\section{Telegraph noise spectrum of a superparamagnetic tunnel junction}

A superparamagnetic tunnel junction is a magnetic tunnel junction whose free layer is reversed by thermal agitation many times during a measurement, so that its resistance jumps at random between two levels. We derive the power spectral density of this signal in three steps. The switching rates give the transition probabilities, these give the autocorrelation function of the resistance, and the autocorrelation function gives the spectrum.

\subsection{Premises and conventions}

The derivation rests on four premises.

\begin{enumerate}
\item[(P1)] \emph{Two levels.} The junction is either in state 1, with the free layer parallel to the reference layer and resistance $R_1$, or in state 2, with the layers antiparallel and resistance $R_2=R_1+\Delta R$. Jumps between the states take no time, and the resistance is constant between jumps.
\item[(P2)] \emph{Constant rates without memory.} If the junction is in state $i$ at time $t$, it leaves that state during the next interval $dt$ with probability $w_i\,dt+o(dt)$, whatever its earlier history. The rates $w_1$ and $w_2$ are positive and independent of time. The probability of two or more jumps within $dt$ is $o(dt)$.
\item[(P3)] \emph{Stationarity.} The probabilities of the two states are independent of time.
\item[(P4)] \emph{Readout.} The junction carries a constant current $I$, and the voltage across it is $IR(t)$. The resistances and rates are those that hold at this current.
\end{enumerate}

By (P1) the resistance can be written with an indicator $n(t)$ that equals 0 in state 1 and 1 in state 2:
\begin{equation}
R(t)=R_1+\Delta R\,n(t).
\label{eq:tn-signal}
\end{equation}
The step $\Delta R$ is thus the full distance between the two levels. Angular brackets denote the average over realisations of the process, and $\delta R(t)=R(t)-\langle R\rangle$ is the fluctuation about the mean.

The frequency $f$ is counted in cycles per unit time, and $\omega=2\pi f$. For a record of duration $\mathcal T$ we define
\begin{equation}
S_{\mathcal T}(f)=\frac{2}{\mathcal T}\left\langle\left|\int_0^{\mathcal T}\delta R(t)\,e^{-i\omega t}\,dt\right|^2\right\rangle ,
\qquad
S(f)=\lim_{\mathcal T\to\infty}S_{\mathcal T}(f),
\label{eq:tn-def}
\end{equation}
for $f\ge 0$. Because $\delta R$ is real, the squared modulus is the same at $f$ and $-f$. The factor 2 collects both contributions at the positive frequency, which makes $S$ the \emph{one-sided} spectral density. Its unit is $\Omega^2/\mathrm{Hz}$. Since the mean has been subtracted, $S$ contains no delta function from the constant part of the resistance.

\subsection{Dwell times}

Let $Q_i(t)$ be the probability that the junction, having entered state $i$ at time zero, has not left it by time $t$. To survive until $t+dt$ it must survive until $t$ and then make no jump during $dt$. By (P2) the probability of the second event does not depend on the time already spent in the state, so
\begin{equation}
Q_i(t+dt)=Q_i(t)\,(1-w_i\,dt)+o(dt).
\end{equation}
Hence $dQ_i/dt=-w_iQ_i$, and with $Q_i(0)=1$ the solution is $Q_i(t)=e^{-w_it}$. The probability density of the dwell time is $-dQ_i/dt=w_ie^{-w_it}$, and its mean is
\begin{equation}
t_i=\int_0^\infty t\,w_i\,e^{-w_it}\,dt=\frac{1}{w_i}.
\label{eq:tn-dwell}
\end{equation}
The mean dwell time $t_i$ in a state is the reciprocal of the rate of \emph{leaving} that state. From here on we use $t_1$ and $t_2$ as the parameters of the process.

\subsection{Transition probabilities}

Let $P_1(t)$ and $P_2(t)=1-P_1(t)$ be the probabilities of the two states for an arbitrary initial condition. The junction is in state 2 at time $t+dt$ if it was in state 1 and jumped, or if it was in state 2 and stayed:
\begin{equation}
P_2(t+dt)=P_1(t)\,\frac{dt}{t_1}+P_2(t)\left(1-\frac{dt}{t_2}\right)+o(dt).
\end{equation}
Subtracting $P_2(t)$, dividing by $dt$ and letting $dt\to0$ gives the master equation
\begin{equation}
\frac{dP_2}{dt}=\frac{P_1}{t_1}-\frac{P_2}{t_2}=\frac{1}{t_1}-\lambda P_2,
\qquad
\lambda\equiv\frac{1}{t_1}+\frac{1}{t_2}=\frac{t_1+t_2}{t_1t_2},
\label{eq:tn-master}
\end{equation}
where the second form follows from $P_1=1-P_2$. The two rates appear as a sum because an excess of probability in state 2 both increases the flow out of that state and decreases the flow into it.

Setting the derivative to zero gives the stationary probabilities required by (P3):
\begin{equation}
p_2=\frac{1}{\lambda t_1}=\frac{t_2}{t_1+t_2},
\qquad
p_1=1-p_2=\frac{t_1}{t_1+t_2}.
\label{eq:tn-stat}
\end{equation}
In the stationary state the flows in the two directions are equal, $p_1/t_1=p_2/t_2=1/(t_1+t_2)$. Their sum is the mean number of jumps per unit time,
\begin{equation}
\nu=\frac{p_1}{t_1}+\frac{p_2}{t_2}=\frac{2}{t_1+t_2}.
\label{eq:tn-nu}
\end{equation}

By Eq.~\eqref{eq:tn-stat}, the master equation can be written as $d(P_2-p_2)/dt=-\lambda(P_2-p_2)$. Its solution is
\begin{equation}
P_2(t)=p_2+\left[P_2(0)-p_2\right]e^{-\lambda t}.
\label{eq:tn-relax}
\end{equation}
Let $G_{ji}(t)$ be the probability of state $j$ at time $t\ge0$, given state $i$ at time zero. The initial values $P_2(0)=0$ and $P_2(0)=1$ in Eq.~\eqref{eq:tn-relax} give $G_{21}$ and $G_{22}$, and normalisation gives the other two entries:
\begin{equation}
\begin{pmatrix}G_{11}&G_{12}\\ G_{21}&G_{22}\end{pmatrix}
=\begin{pmatrix}
p_1+p_2e^{-\lambda t}&p_1\left(1-e^{-\lambda t}\right)\\
p_2\left(1-e^{-\lambda t}\right)&p_2+p_1e^{-\lambda t}
\end{pmatrix}.
\label{eq:tn-prop}
\end{equation}
This matrix is the identity at $t=0$, and both columns tend to the stationary distribution as $t\to\infty$. The entry $G_{22}$ counts all histories that begin and end in state 2, with any even number of jumps between. It therefore differs from the survival probability $Q_2$, which counts the history without jumps.

\subsection{Autocorrelation function}

The indicator has mean $\langle n\rangle=p_2$, so that
\begin{equation}
\langle R\rangle=R_1+p_2\,\Delta R,
\qquad
\delta R(t)=\Delta R\,\left[n(t)-p_2\right].
\label{eq:tn-mean}
\end{equation}
For $u\ge0$, the product $n(t)\,n(t+u)$ equals 1 if the junction is in state 2 at both times and vanishes otherwise. Its mean is the joint probability of these two events. The first has probability $p_2$ by (P3). Given the first, the second has probability $G_{22}(u)$, because by (P2) the evolution depends neither on the earlier history nor on the starting time $t$. Thus
\begin{equation}
\langle n(t)\,n(t+u)\rangle=p_2\,G_{22}(u)=p_2^2+p_1p_2\,e^{-\lambda u}.
\end{equation}
The term $p_2^2$ is $\langle n\rangle^2$ and cancels when the mean is subtracted. The autocorrelation function $C(u)=\langle\delta R(t)\,\delta R(t+u)\rangle$ is therefore independent of $t$. Shifting $t$ to $t-u$ in its definition shows that $C(-u)=C(u)$. For either sign of $u$,
\begin{equation}
C(u)=\sigma^2e^{-\lambda|u|},
\qquad
\sigma^2=(\Delta R)^2p_1p_2=(\Delta R)^2\,\frac{t_1t_2}{(t_1+t_2)^2}.
\label{eq:tn-corr}
\end{equation}
Here $\sigma^2=C(0)$ is the variance of the resistance, and $1/\lambda$ is its correlation time. For equal dwell times the correlation time is half the mean dwell time.

\subsection{The spectrum}

We write the squared modulus in Eq.~\eqref{eq:tn-def} as a double integral. The integrand is bounded and the domain is finite, so the average may be taken inside:
\begin{equation}
S_{\mathcal T}(f)=\frac{2}{\mathcal T}\int_0^{\mathcal T}\!dt\int_0^{\mathcal T}\!dt'\,C(t-t')\,e^{-i\omega(t-t')}.
\end{equation}
The integrand is a function of the difference $u=t-t'$, which runs from $-\mathcal T$ to $\mathcal T$. At fixed $u$, the requirement that both times lie in the record leaves for $t'$ an interval of length $\mathcal T-|u|$. Integrating over that interval gives
\begin{equation}
S_{\mathcal T}(f)=2\int_{-\mathcal T}^{\mathcal T}\left(1-\frac{|u|}{\mathcal T}\right)C(u)\,e^{-i\omega u}\,du
=4\int_0^{\mathcal T}\left(1-\frac{u}{\mathcal T}\right)C(u)\cos\omega u\,du .
\label{eq:tn-window}
\end{equation}
In the last step the sine part has dropped out because $C$ is even. The prefactor 4 is the product of a factor 2 from the one-sided convention and a factor 2 from folding negative onto positive time differences.

Now insert Eq.~\eqref{eq:tn-corr} and put $z=\lambda+i\omega$, so that $e^{-\lambda u}\cos\omega u=\mathrm{Re}\,e^{-zu}$. One integration by parts gives
\begin{equation}
\int_0^{\mathcal T}\left(1-\frac{u}{\mathcal T}\right)e^{-zu}\,du
=\frac1z-\frac{1}{z\mathcal T}\int_0^{\mathcal T}e^{-zu}\,du
=\frac1z-\frac{1-e^{-z\mathcal T}}{z^2\mathcal T},
\end{equation}
and hence
\begin{equation}
S_{\mathcal T}(f)=4\sigma^2\,\mathrm{Re}\left[\frac1z-\frac{1-e^{-z\mathcal T}}{z^2\mathcal T}\right].
\label{eq:tn-finite}
\end{equation}
Since $\lambda>0$, we have $|1-e^{-z\mathcal T}|\le2$. The second term in the bracket is therefore at most $2/[(\lambda^2+\omega^2)\mathcal T]$ in modulus and vanishes as $\mathcal T\to\infty$. The first term has real part $\lambda/(\lambda^2+\omega^2)$. The limit in Eq.~\eqref{eq:tn-def} thus exists and equals
\begin{equation}
S(f)=4\int_0^\infty C(u)\cos\omega u\,du=\frac{4\sigma^2\lambda}{\lambda^2+\omega^2}.
\label{eq:tn-wk}
\end{equation}
The first equality is the Wiener--Khinchin relation in one-sided form. Dividing the bound on the second term by the real part of the first also bounds the effect of a finite record, at every frequency:
\begin{equation}
\frac{|S_{\mathcal T}(f)-S(f)|}{S(f)}\le\frac{2}{\lambda\mathcal T}.
\label{eq:tn-bound}
\end{equation}

It remains to express the numerator of Eq.~\eqref{eq:tn-wk} through the dwell times. From Eqs.~\eqref{eq:tn-master} and \eqref{eq:tn-corr},
\begin{equation}
\sigma^2\lambda=(\Delta R)^2\,\frac{t_1t_2}{(t_1+t_2)^2}\,\frac{t_1+t_2}{t_1t_2}=\frac{(\Delta R)^2}{t_1+t_2}.
\end{equation}
Under premises (P1)--(P3), the one-sided spectrum of the resistance fluctuations is therefore
\begin{equation}
\boxed{\;S(f)=\frac{4\,(\Delta R)^2}{(t_1+t_2)\left[\left(\dfrac{1}{t_1}+\dfrac{1}{t_2}\right)^2+(2\pi f)^2\right]}\;}
\label{eq:tn-result}
\end{equation}
for $f\ge0$ and any ratio of the dwell times. By (P4) the voltage fluctuation is $I\,\delta R(t)$. The definition \eqref{eq:tn-def} is quadratic in the signal, so the telegraph spectrum of the voltage is
\begin{equation}
S_V(f)=I^2S(f).
\label{eq:tn-volt}
\end{equation}

\subsection{Consequences}

\paragraph{Plateau and corner.}
Dividing the numerator and denominator of Eq.~\eqref{eq:tn-wk} by $\lambda^2$ displays the spectrum as a Lorentzian centred on zero frequency:
\begin{equation}
S(f)=\frac{S_0}{1+(f/f_c)^2},
\qquad
S_0=\frac{4\sigma^2}{\lambda}=\frac{4(\Delta R)^2\,t_1^2t_2^2}{(t_1+t_2)^3},
\qquad
f_c=\frac{\lambda}{2\pi}.
\label{eq:tn-lorentz}
\end{equation}
It decreases monotonically from the plateau $S_0$ and reaches $S_0/2$ at the corner frequency $f_c$. In particular, it has no peak at the mean cycle frequency $1/(t_1+t_2)$. If $t_{\min}$ is the shorter dwell time, then $1/t_{\min}<\lambda\le2/t_{\min}$, so the shorter dwell time fixes the corner to within a factor of 2.

\paragraph{Distribution of the variance.}
With the substitution $x=f'/f_c$, the noise power below a frequency $f$ is
\begin{equation}
\int_0^fS(f')\,df'=S_0f_c\arctan\frac{f}{f_c}=\sigma^2\,\eta(f),
\qquad
\eta(f)=\frac{2}{\pi}\arctan\frac{f}{f_c},
\label{eq:tn-sum}
\end{equation}
where we used $S_0f_c=2\sigma^2/\pi$. Since $\eta\to1$ as $f\to\infty$, the integral over positive frequencies returns the variance. Since $\eta(f_c)=1/2$, half of the variance lies below the corner.

\paragraph{High-frequency tail.}
Equations~\eqref{eq:tn-result} and \eqref{eq:tn-nu} give
\begin{equation}
\lim_{f\to\infty}(2\pi f)^2S(f)=\frac{4(\Delta R)^2}{t_1+t_2}=2\nu\,(\Delta R)^2 .
\label{eq:tn-tail}
\end{equation}
The spectrum falls as $f^{-2}$, with a coefficient set by the step and the number of jumps per unit time. Two junctions with the same $\Delta R$ and the same $t_1+t_2$ share this asymptote, however differently they divide their time between the states.

\paragraph{Dwell times from the spectrum.}
If $\Delta R$ is known, the plateau and the corner determine the product of the stationary probabilities,
\begin{equation}
q\equiv p_1p_2=\frac{\pi S_0f_c}{2(\Delta R)^2}.
\end{equation}
As $p_1+p_2=1$, the two probabilities are the roots of $p^2-p+q=0$. Equation~\eqref{eq:tn-stat} gives $t_1=1/(\lambda p_2)=p_1/(\lambda q)$, and likewise $t_2=p_2/(\lambda q)$. The two dwell times are therefore
\begin{equation}
t_\pm=\frac{1\pm\sqrt{1-4q}}{4\pi f_c\,q}.
\label{eq:tn-invert}
\end{equation}
The root is real because $p_1p_2\le1/4$, with equality for $t_1=t_2$. Equation~\eqref{eq:tn-result} is symmetric under the exchange of $t_1$ and $t_2$, so the spectrum does not tell which state has the longer dwell time. The mean resistance does: by Eq.~\eqref{eq:tn-mean} it lies closer to the level of the longer-lived state.

\paragraph{Time averages.}
Let $\bar R$ be the time average of $R(t)$ over one record. Then $\bar R-\langle R\rangle$ is $1/\mathcal T$ times the integral in Eq.~\eqref{eq:tn-def} at $f=0$, and its variance is $S_{\mathcal T}(0)/(2\mathcal T)$. Equation~\eqref{eq:tn-finite} with $z=\lambda$ gives
\begin{equation}
\mathrm{Var}\,\bar R=\frac{2\sigma^2}{\lambda\mathcal T}\left[1-\frac{1-e^{-\lambda\mathcal T}}{\lambda\mathcal T}\right].
\label{eq:tn-avg}
\end{equation}
The bracket tends to 1 as $\lambda\mathcal T\to\infty$. The mean of $N$ independent readings has variance $\sigma^2/N$, so in this limit a record determines the mean resistance as well as $N=\lambda\mathcal T/2$ independent readings do.

\subsection{Dwell times of a model in-plane junction}

To connect $t_1$ and $t_2$ with magnetic parameters, we treat the free layer as a single moment with saturation magnetisation $M_s$, volume $V$ and unit direction $\mathbf m$. The film lies in the $xy$ plane. The easy axis is $x$, and the reference layer points along $+x$. With an anisotropy field $B_k$ and an applied field $B$ along $x$, both expressed as flux densities, the energy is taken to be
\begin{equation}
E(\mathbf m)=E_b\left(1-m_x^2\right)+E_d\,m_z^2-M_sVB\,m_x,
\qquad
E_b=\tfrac12M_sVB_k .
\end{equation}
The constant $E_d>0$ makes the film plane an easy plane. With $h=B/B_k$ the last term is $-2E_bh\,m_x$, and completing the square gives
\begin{equation}
E(\mathbf m)=E_b\left[1+h^2-(m_x+h)^2\right]+E_d\,m_z^2 .
\end{equation}
For $|h|<1$ there are minima at $m_x=+1$ and $m_x=-1$, which we identify with states 1 and 2. Any path between them crosses $m_x=-h$, where the energy is at least $E_b(1+h^2)$. On a path in the film plane this value is the maximum, so it is the saddle energy. Subtracting the energies of the minima gives the barriers
\begin{equation}
E_1=E_b(1+h)^2,\qquad E_2=E_b(1-h)^2 .
\end{equation}

As a further premise of the model, we take the dwell times at temperature $T$ to follow the N\'eel--Arrhenius law $t_i=t_0\exp(E_i/k_BT)$. The attempt time $t_0$ is taken to be the same for both states and independent of the field, and the current is taken to change neither the barriers nor the temperature. With the thermal stability factor $\xi=E_b/k_BT$,
\begin{equation}
t_1=t_s\,e^{\epsilon},\qquad t_2=t_s\,e^{-\epsilon},
\qquad
t_s=t_0\,e^{\xi(1+h^2)},\qquad \epsilon=2\xi h .
\label{eq:tn-arrh}
\end{equation}
Then $t_1+t_2=2t_s\cosh\epsilon$ and $t_1t_2=t_s^2$, and Eqs.~\eqref{eq:tn-corr} and \eqref{eq:tn-lorentz} become
\begin{equation}
\sigma^2=\frac{(\Delta R)^2}{4\cosh^2\epsilon},
\qquad
f_c=\frac{\cosh\epsilon}{\pi t_s},
\qquad
S_0=\frac{(\Delta R)^2\,t_s}{2\cosh^3\epsilon}.
\label{eq:tn-bias}
\end{equation}
At fixed geometric mean $t_s$ of the dwell times, an asymmetry of either sign raises the corner and lowers both the variance and the plateau.

\subsection{Numerical illustration}

Consider a model of an in-plane CoFeB junction with the following assumed parameters: $M_s=1000$~kA/m, $V=6000$~nm$^3$, $B_k=5$~mT, $t_0=0.1$~ns, $R_1=2$~k$\Omega$ and $R_2=4$~k$\Omega$. The results below belong to this model and are not measured properties of CoFeB. The junction is held at $T=300$~K in a field $B=0.25$~mT and carries a current $I=0.02$~mA.

The stability factor is $\xi=3.62$ and the reduced field is $h=0.050$. Equation~\eqref{eq:tn-arrh} gives $t_s=3.77$~ns and $\epsilon=0.362$, so the mean dwell times are
\begin{equation}
t_1=5.42\ \mathrm{ns},\qquad t_2=2.63\ \mathrm{ns}.
\end{equation}
The field favours the parallel state, which has probability $p_1=0.674$. The mean resistance is $2.65$~k$\Omega$ and its standard deviation is $\sigma=0.938$~k$\Omega$. The voltage jumps by $I\,\Delta R=40$~mV and has a root-mean-square fluctuation $I\sigma=18.8$~mV.

The correlation time is $1/\lambda=1.77$~ns, shorter than either dwell time. From Eq.~\eqref{eq:tn-lorentz}, the corner and the plateau are
\begin{equation}
f_c=90.0\ \mathrm{MHz},
\qquad
S_0=6.22\ \Omega^2/\mathrm{kHz},
\end{equation}
and the plateau of the voltage spectrum is $I^2S_0=2.49$~mV$^2$/MHz. Equations~\eqref{eq:tn-result}, \eqref{eq:tn-volt} and \eqref{eq:tn-sum} give the following values at three frequencies.

\begin{center}
\begin{tabular}{cccc}
\hline
$f$ (MHz) & $S$ ($\Omega^2$/kHz) & $S_V$ (mV$^2$/MHz) & $\eta(f)$\\
\hline
$10$ & $6.15$ & $2.46$ & $0.0705$\\
$100$ & $2.78$ & $1.11$ & $0.534$\\
$1000$ & $0.0500$ & $0.0200$ & $0.943$\\
\hline
\end{tabular}
\end{center}

A record of duration $\mathcal T=1000$~ns contains on average $\nu\mathcal T=249$ jumps. By Eq.~\eqref{eq:tn-bound}, the ensemble-averaged spectrum of such records differs from Eq.~\eqref{eq:tn-result} by at most $0.35$\,\% at any frequency. By Eq.~\eqref{eq:tn-avg}, the time-averaged resistance of one record has a standard deviation of $55.7$~$\Omega$, which corresponds to about $\lambda\mathcal T/2=280$ independent readings of the junction.

Compared with its two limits, the plateau $S_0$ and the $f^{-2}$ tail of Eq.~\eqref{eq:tn-tail}, the full spectrum of Eq.~\eqref{eq:tn-result} at $B=0.25$~mT lies lower by a factor of 2 where they cross, at $f_c=90.0$~MHz, and approaches them on either side. The figure also shows the spectra at $B=0.5$~mT and $B=1.0$~mT, with all other parameters unchanged. A stronger field makes the dwell times more unequal, which lowers the plateau and moves the corner to a higher frequency.

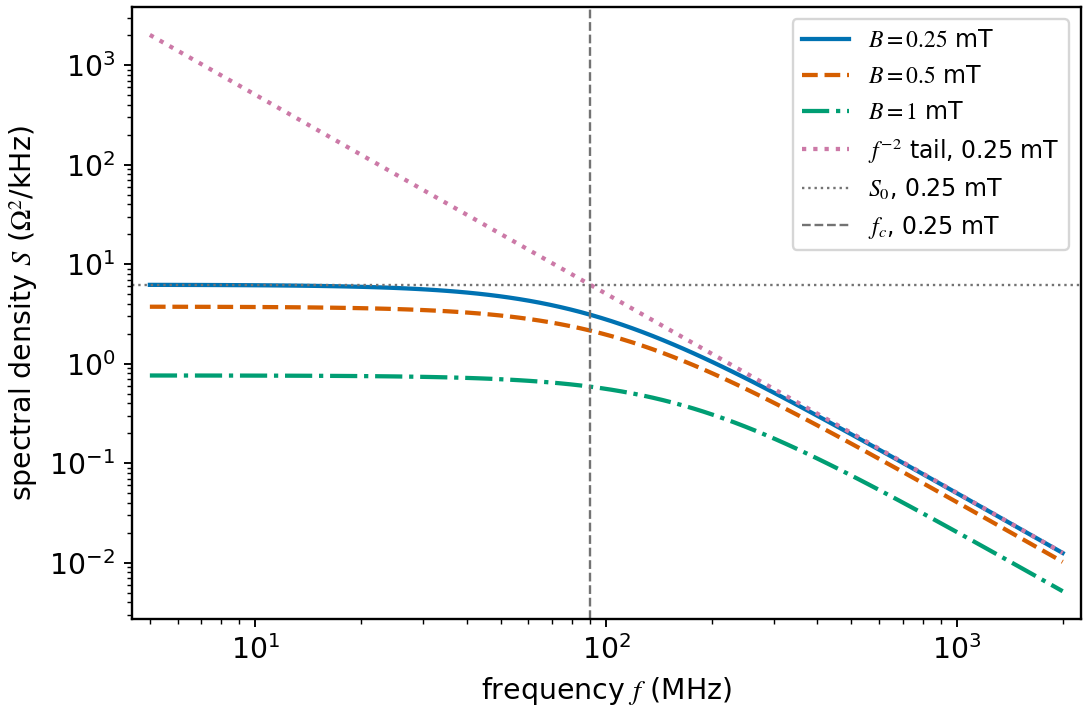

